# Fraction of lamp radiation above the semiconductor band gap

## Result

A lamp at temperature $T_\ell$ emits a blackbody spectrum, multiplied at most by an emissivity that does not depend on photon energy. The fraction of its radiated energy carried by photons above the gap $E_g$ is

$$
F(x)=\frac{15}{\pi^4}\sum_{n=1}^{\infty}e^{-nx}\left(\frac{x^3}{n}+\frac{3x^2}{n^2}+\frac{6x}{n^3}+\frac{6}{n^4}\right),\qquad x=\frac{E_g}{k_BT_\ell}.
$$

$F$ counts emitted energy, not photon number or absorbed energy. The semiconductor enters through $E_g$ alone.

**Scaling.** $F$ depends on gap and lamp temperature through their ratio. Multiplying both by the same factor leaves it unchanged.

| Regime | Leading form and correction | First correction equals leading term at |
|---|---|---|
| $x\to0$: small gap or hot lamp | $1-F=\dfrac{5x^3}{\pi^4}\left(1-\dfrac{3x}{8}+\dfrac{x^2}{20}-\dots\right)$ | $x=8/3$ |
| $x\to\infty$: large gap or cool lamp | $F=\dfrac{15}{\pi^4}x^3e^{-x}\left(1+\dfrac{3}{x}+\dots\right)$ | $x=3$ |

The missing fraction $1-F$ thus starts as $E_g^3T_\ell^{-3}$, while the large-$x$ fraction is exponentially small. Half the energy lies above the gap at $x_{1/2}=$ 3.503.

**Preheating.** Let the semiconductor temperature $T$ narrow the gap linearly, $E_g=E_0-b(T-T_0)$ with $b>0$ and $E_g>0$. Define

$$
x_0=\frac{E_0}{k_BT_\ell},\qquad \delta=\frac{b(T-T_0)}{k_BT_\ell},\qquad g(x)=\frac{15}{\pi^4}\frac{x^3}{e^x-1}.
$$

For small narrowing,

$$
F(x_0-\delta)-F(x_0)=g(x_0)\,\delta-\frac{g(x_0)}{2}\left(\frac{3}{x_0}-\frac{1}{1-e^{-x_0}}\right)\delta^2+\dots
$$

In the opposite limit of the linear law, $T$ approaches $T_*=T_0+E_0/b$ and the gap closes. Then $x=b(T_*-T)/(k_BT_\ell)$, and the small-$x$ form gives $1-F\propto(T_*-T)^3$ to leading order. 

## Numbers for preheated silicon

The compiled gap of silicon is 1.12 eV at 300 K (Wing 2021). With an assumed slope $b=$ 0.3 meV/K, the model gap at 900 K is 0.940 eV. The narrowing is 0.161 of the original gap.

The table uses this narrowed gap and three assumed lamp temperatures. "Series" keeps the three terms shown for small $x$; "first term" keeps $n=1$ in the sum.

| $T_\ell$ (K) | $x$ | $F$ | Series | First term |
|---:|---:|---:|---:|---:|
| 3000 | 3.64 | 0.473 | 0.266 | 0.469 |
| 6000 | 1.82 | 0.853 | 0.851 | 0.821 |
| 12000 | 0.909 | 0.973 | 0.973 | 0.911 |

The first term is closer to $F$ in the coolest case, and the series is closer in the other two.

The fraction of radiated energy above the gap is plotted against $x$, the only parameter it depends on, as the full sum $F$ and in the two approximations of the table. The series follows $F$ at small $x$ and drops well below it before the half point $x_{1/2}=$ 3.503. The first term lies visibly too low at small $x$ and merges with $F$ as $x$ grows.

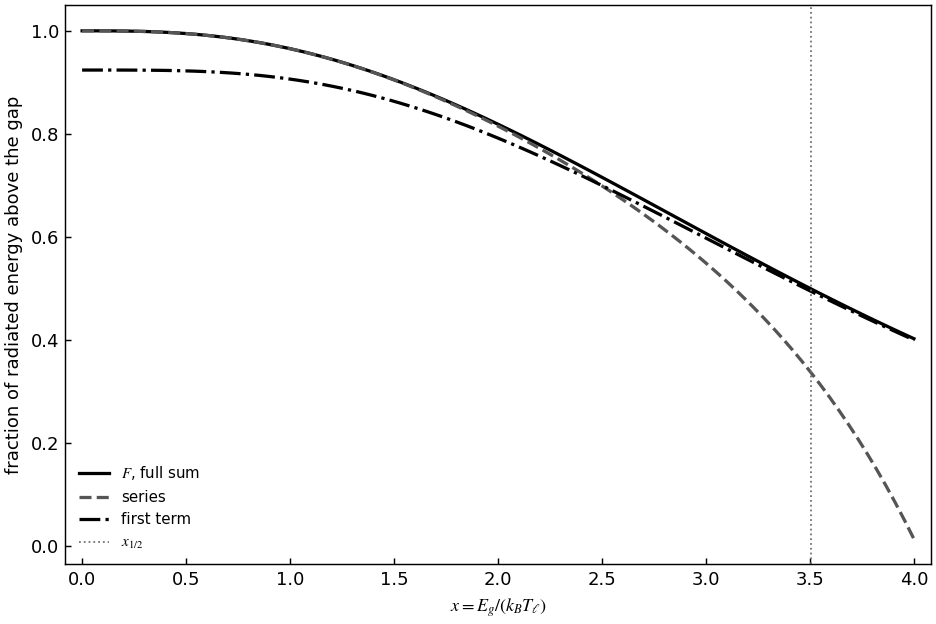

At a lamp temperature of 6000 K, preheating raises $F$ from 0.786 to 0.853, a gain of 0.0668. The linear estimate of this gain is 0.0705; including the quadratic term gives 0.0674.

For the narrowed gap, $F=1/2$ at a lamp temperature of 3110 K. For a lamp held at 6000 K, $F=1/2$ at a gap of 1.81 eV. The lamp temperature of 3110 K depends on the assumed slope; the gap of 1.81 eV does not.

## Proofs

**Dimensional analysis.** The available quantities are $E_g$, $k_BT_\ell$, $h$ and $c$. A product $E_g^{\alpha}(k_BT_\ell)^{\beta}h^{\gamma}c^{\eta}$ is dimensionless if

$$
\alpha+\beta+\gamma=0,\quad 2(\alpha+\beta+\gamma)+\eta=0,\quad 2(\alpha+\beta)+\gamma+\eta=0,
$$

from mass, length and time. Hence $\eta=\gamma=0$ and $\beta=-\alpha$, so every dimensionless product is a power of $x$.

**The sum.** By Planck's law the energy emitted per interval of photon energy $E$ is proportional to $E^3/(e^{E/k_BT_\ell}-1)$. With $u=E/(k_BT_\ell)$,

$$
F(x)=\frac{\int_x^\infty u^3(e^u-1)^{-1}\,du}{\int_0^\infty u^3(e^u-1)^{-1}\,du}.
$$

For $u>0$, $(e^u-1)^{-1}=\sum_{n\ge1}e^{-nu}$. All terms are positive, so sum and integral may be exchanged. Three integrations by parts give

$$
\int_x^\infty u^3e^{-nu}\,du=e^{-nx}\left(\frac{x^3}{n}+\frac{3x^2}{n^2}+\frac{6x}{n^3}+\frac{6}{n^4}\right).
$$

At $x=0$ the sum is $6\zeta(4)=\pi^4/15$, which fixes the prefactor.

**Small $x$.** Near zero, $u^3/(e^u-1)=u^2-u^3/2+u^4/12-\dots$. Integration from 0 to $x$ yields

$$
1-F=\frac{15}{\pi^4}\left(\frac{x^3}{3}-\frac{x^4}{8}+\frac{x^5}{60}-\dots\right),
$$

and factoring out $x^3/3$ gives the stated form.

**Large $x$.** Let $F_1=(15/\pi^4)e^{-x}(x^3+3x^2+6x+6)$ be the first term. Since $(e^u-1)^{-1}=e^{-u}/(1-e^{-u})$ and $1-e^{-u}\ge1-e^{-x}$ for $u\ge x$,

$$
F_1<F<\frac{F_1}{1-e^{-x}}.
$$

The relative error of $F_1$ therefore vanishes exponentially, and the correction $3/x$ comes from the polynomial in $F_1$.

**Half point and preheating.** Differentiating the integral gives $F'(x)=-g(x)<0$. Since $F$ falls continuously from 1 to 0, it equals 1/2 at one value of $x$. Furthermore,

$$
g'(x)=g(x)\left(\frac{3}{x}-\frac{1}{1-e^{-x}}\right).
$$

Taylor's theorem, $F(x_0-\delta)=F(x_0)+g(x_0)\delta-g'(x_0)\delta^2/2+\dots$, then gives the preheating formula.